# A spun resist film and the missing factor 2

## The wrong attempt

**Lecturer:** The derivation you have brought is wrong, and so is its final formula. Put it on the board with its premises, and we will find the line that spoils it.

**Student:** The premises first. A flat disc of radius $R$ turns at constant angular speed $\omega$ from $t=0$. It carries a film of uniform initial thickness $h_0$. The liquid is Newtonian with constant density $\rho$ and viscosity $\eta$, and nothing evaporates. I work in the rotating frame, with $r$ measured from the axis and $z$ upwards from the disc. The centrifugal force balances viscous shear across the film; fluid acceleration, the Coriolis force, gravity and surface tension are left out.

**Lecturer:** And the boundary conditions?

**Student:** No slip at the disc, no shear stress at the free surface, and liquid that reaches the rim leaves. The radial velocity $u$ then obeys

$$\eta\,\frac{\partial^2 u}{\partial z^2}=-\rho\omega^2 r,\qquad u(0)=0,\qquad \left.\frac{\partial u}{\partial z}\right|_{z=h}=0 .$$

Two integrations give

$$u=\frac{\rho\omega^2 r}{\eta}\left(hz-\frac{z^2}{2}\right).$$

Integrating over the thickness gives the volume flux per unit length of circumference:

$$q=\int_0^h u\,dz=K r h^3,\qquad K=\frac{\rho\omega^2}{3\eta}.$$

The film thins because the flux grows outwards, so I wrote

$$\frac{\partial h}{\partial t}=-\frac{\partial q}{\partial r}=-Kh^3 \qquad\text{(wrong)}.$$

Separating the variables gives $1/h^2=1/h_0^2+2Kt$, or

$$h_{\rm w}=\frac{h_0}{\sqrt{1+\dfrac{2\rho\omega^2h_0^2t}{3\eta}}}\qquad\text{(wrong)}.$$

The subscript w marks this wrong thickness.

## The symptom

**Student:** I don't see what could be wrong. The thickness starts at $h_0$, it falls steadily, and the units agree.

**Lecturer:** A wrong positive pure number in front of $t$ passes all three of those checks. Count the liquid instead. How much crosses the rim per unit time?

**Student:** The flux at $R$ times the circumference: $2\pi R\,q(R)=2\pi R^2Kh^3$.

**Lecturer:** And how fast does the volume on the disc fall, according to your thinning equation?

**Student:** The volume is $\pi R^2h$, so it falls at $\pi R^2Kh^3$. That is half of the outflow.

**Lecturer:** So your formula sends two volumes over the rim for each one that the film loses. Integrated from the start, the outflow is

$$V_{\rm out}=\int_0^t 2\pi R^2Kh_{\rm w}^3\,dt'=2\pi R^2\,(h_0-h_{\rm w}).$$

Once $h_{\rm w}$ is below $h_0/2$, this exceeds the initial volume $\pi R^2h_0$.

**Student:** Does that happen for a resist on a wafer, or is it a formal worry?

**Lecturer:** Take a model liquid standing for a novolac resist in PGMEA, treated as Newtonian and non-evaporating. Its viscosity is 0.02 Pa s, the speed is 3000 rpm and the wafer diameter is 200 mm. For the rest we assume a density of 1000 kg/m³, an initial thickness of 50 µm and a spin time of 10 s. The angular speed is $\omega=$ 314 s⁻¹.

**Student:** Then my formula leaves 5.48 µm on the wafer. The initial volume is 1.57 cm³, and the outflow adds up to 2.80 cm³. More liquid has left than was ever there.

**Lecturer:** That is the symptom. With no evaporation and no supply of liquid, the outflow has to equal the loss of the film.

## The faulty line

**Student:** The flux came from a force balance, and you did not object to it. So the fault has to be in $\partial h/\partial t=-\partial q/\partial r$. But the flux along the disc is purely radial. Why should any derivative other than the radial one matter?

**Lecturer:** Because $q$ is a flux per unit length of circumference, and the circumference grows with $r$. Do the balance on a ring between $r$ and $r+dr$.

**Student:** The inner edge admits $2\pi r\,q(r)$, and the outer edge releases $2\pi(r+dr)\,q(r+dr)$. The ring has area $2\pi r\,dr$. So

$$\frac{\partial h}{\partial t}=-\frac1r\frac{\partial (rq)}{\partial r}=-\left(\frac{\partial q}{\partial r}+\frac qr\right).$$

I dropped $q/r$.

**Lecturer:** For a uniform film, how large is what you dropped?

**Student:** With $q=Krh^3$, the first term is $Kh^3$ and the second is $Kh^3$ as well. I lost half of the divergence.

**Lecturer:** Which is the factor 2.

**Student:** I still want to defend my picture. Suppose I cut out a narrow strip of constant width along a radius. What enters at one end and leaves at the other differs by $\partial q/\partial r$. Where does the strip lose the rest?

**Lecturer:** Through its long sides. Lay $x$ along the strip and $y$ across it, with the axis of rotation at the origin. The flux vector points radially and has the components

$$q_x=Kh^3x,\qquad q_y=Kh^3y .$$

Let the sides lie at $y=\pm b$. Each side loses $Kh^3b$ per unit length.

**Student:** Both sides together lose $2Kh^3b$ per unit length, over a width of $2b$. That is $Kh^3$ per unit area, the same as the loss along the strip.

**Lecturer:** And the Cartesian divergence agrees:

$$\frac{\partial q_x}{\partial x}+\frac{\partial q_y}{\partial y}=2Kh^3 .$$

Your equation would hold if there were no flux across the strip, $q_y=0$. On the disc there is.

## The mended derivation

**Student:** Then the thinning equation for a uniform film is

$$\frac{dh}{dt}=-2Kh^3=-\frac{2\rho\omega^2}{3\eta}\,h^3 .$$

But you have let me assume that the film stays uniform. The liquid near the rim moves faster than the liquid near the axis. Why doesn't the film thin faster out there?

**Lecturer:** Let $h$ depend on $r$ and put $q=Krh^3$ into the ring balance. The result is

$$\frac{\partial h}{\partial t}+3Krh^2\frac{\partial h}{\partial r}=-2Kh^3 .$$

Now follow a point that moves outwards according to $dr/dt=3Krh^2$. Along its path the left side is the total rate of change of $h$, so

$$\frac{dh}{dt}=-2Kh^3 .$$

**Student:** There is no $r$ in that. Every path starts with the same $h_0$, so every path carries the same $h$ at the same time.

**Lecturer:** We also need the paths to cover the disc. Dividing the two rates gives $d\ln r=-\tfrac32\,d\ln h$, hence

$$r=r_0\left(\frac{h_0}{h}\right)^{3/2},$$

where $r_0$ is the starting radius of the path. All radii are stretched by one common factor, so the paths do not cross. The factor is at least 1, so each point of the disc is reached from a starting point on the disc. An initially flat film therefore stays flat under these premises.

**Student:** Then I can integrate. Since $d(h^{-2})/dt=-2h^{-3}\,dh/dt=4\rho\omega^2/(3\eta)$,

$$\frac1{h^2}=\frac1{h_0^2}+4Kt .$$

Solving for $h$ and restoring $K$,

$$\boxed{\,h=\frac{h_0}{\sqrt{1+\dfrac{4\rho\omega^2h_0^2t}{3\eta}}}\,}$$

**Lecturer:** This is the Emslie–Bonner–Peck thinning law. Repeat the count that caught the first attempt.

**Student:** The film loses $\pi R^2\cdot2Kh^3$ per unit time, and the rim passes $2\pi R^2Kh^3$. They agree at every moment, so the total outflow is $\pi R^2(h_0-h)$. That stays below the initial volume.

**Lecturer:** What remains of $h_0$ at late times?

**Student:** It enters through $1/h_0^2$, a constant added to the growing term $4Kt$. For $4Kh_0^2t\gg1$ the constant drops out:

$$h\to\sqrt{\frac{3\eta}{4\rho\omega^2t}} .$$

**Lecturer:** Is our model film in that regime?

**Student:** Here $4Kh_0^2t=$ 164. The mended law gives 3.887 µm. Doubling the initial thickness gives 3.896 µm, a change of 0.23 percent. The film has nearly forgotten how much liquid it started with.

## The size of the error

**Student:** Since $h_0$ fades away, perhaps my missing factor fades as well?

**Lecturer:** Form the ratio of the two formulas.

**Student:** It is

$$\frac{h_{\rm w}}{h}=\sqrt{\frac{1+4Kh_0^2t}{1+2Kh_0^2t}} .$$

It starts at 1 and rises towards $\sqrt2$. So the relative error grows while the memory of $h_0$ fades.

**Lecturer:** Put in the numbers of the model film.

**Student:** After 10 s:

| Quantity | Wrong attempt | Mended law |
|---|---:|---:|
| Film thickness (µm) | 5.48 | 3.89 |
| Volume lost by the film (cm³) | 1.40 | 1.45 |
| Volume passed over the rim (cm³) | 2.80 | 1.45 |

My thickness is too large by 1.59 µm, or 41.0 percent. But that rests on the assumed density, initial thickness and time.

**Lecturer:** The percentage does, through the single combination $Kh_0^2t$. Ask instead when each formula reaches a chosen thickness.

**Student:** The mended law gives $4Kt=h^{-2}-h_0^{-2}$, and mine gives $2Kt=h^{-2}-h_0^{-2}$. So my time is twice the right one, whatever the density, the initial thickness or the target. For the mended thickness in the table I would have predicted 20 s.

**Lecturer:** That is the cleanest statement of the error: your film runs on a clock at half speed.

The wrong curve lies above the mended one and comes down to the mended thickness in the table, 3.89 µm, only at 20 s instead of 10 s. Both thicknesses are plotted against the spin time for the model film, with the viscosity held at 0.02 Pa s, the speed at 3000 rpm, the density at 1000 kg/m³ and the initial thickness at 50 µm.

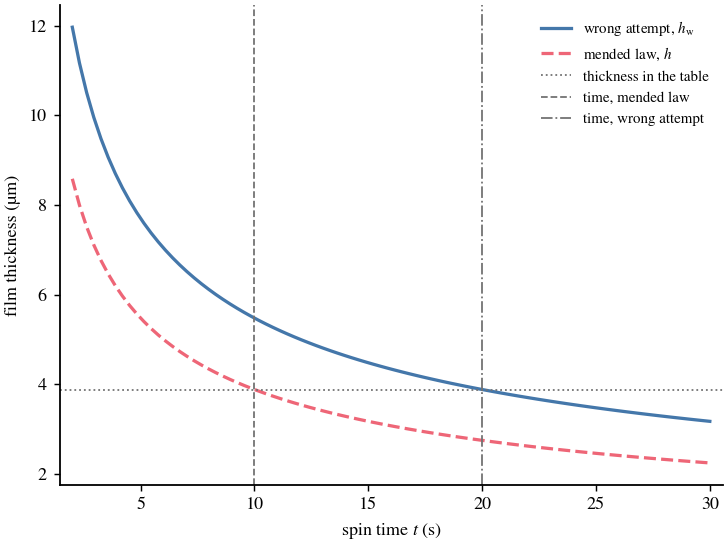

**Student:** One last objection. If I fit the viscosity to a measured thickness, my formula will match the data anyway.

**Lecturer:** It will match, with the wrong viscosity. Both laws contain $\eta$ through $t/\eta$, so your fit makes up for the missing 2 by halving $\eta$. Data that follow the mended law with 0.02 Pa s would give you 0.010 Pa s.

**Student:** And if I keep the right viscosity and choose the speed from my formula?

**Lecturer:** The speed enters as $\omega^2$, so you would ask for $\sqrt2$ times the speed needed. To reach 3.89 µm in 10 s you would set 4243 rpm instead of 3000 rpm. The mended law then leaves 2.75 µm on the wafer, thinner than you wanted.

**Student:** So the wrong formula predicts a film that is too thick, and a process set by it produces one that is too thin.

**Lecturer:** Both follow from the term $q/r$ that was missing in your first thinning equation.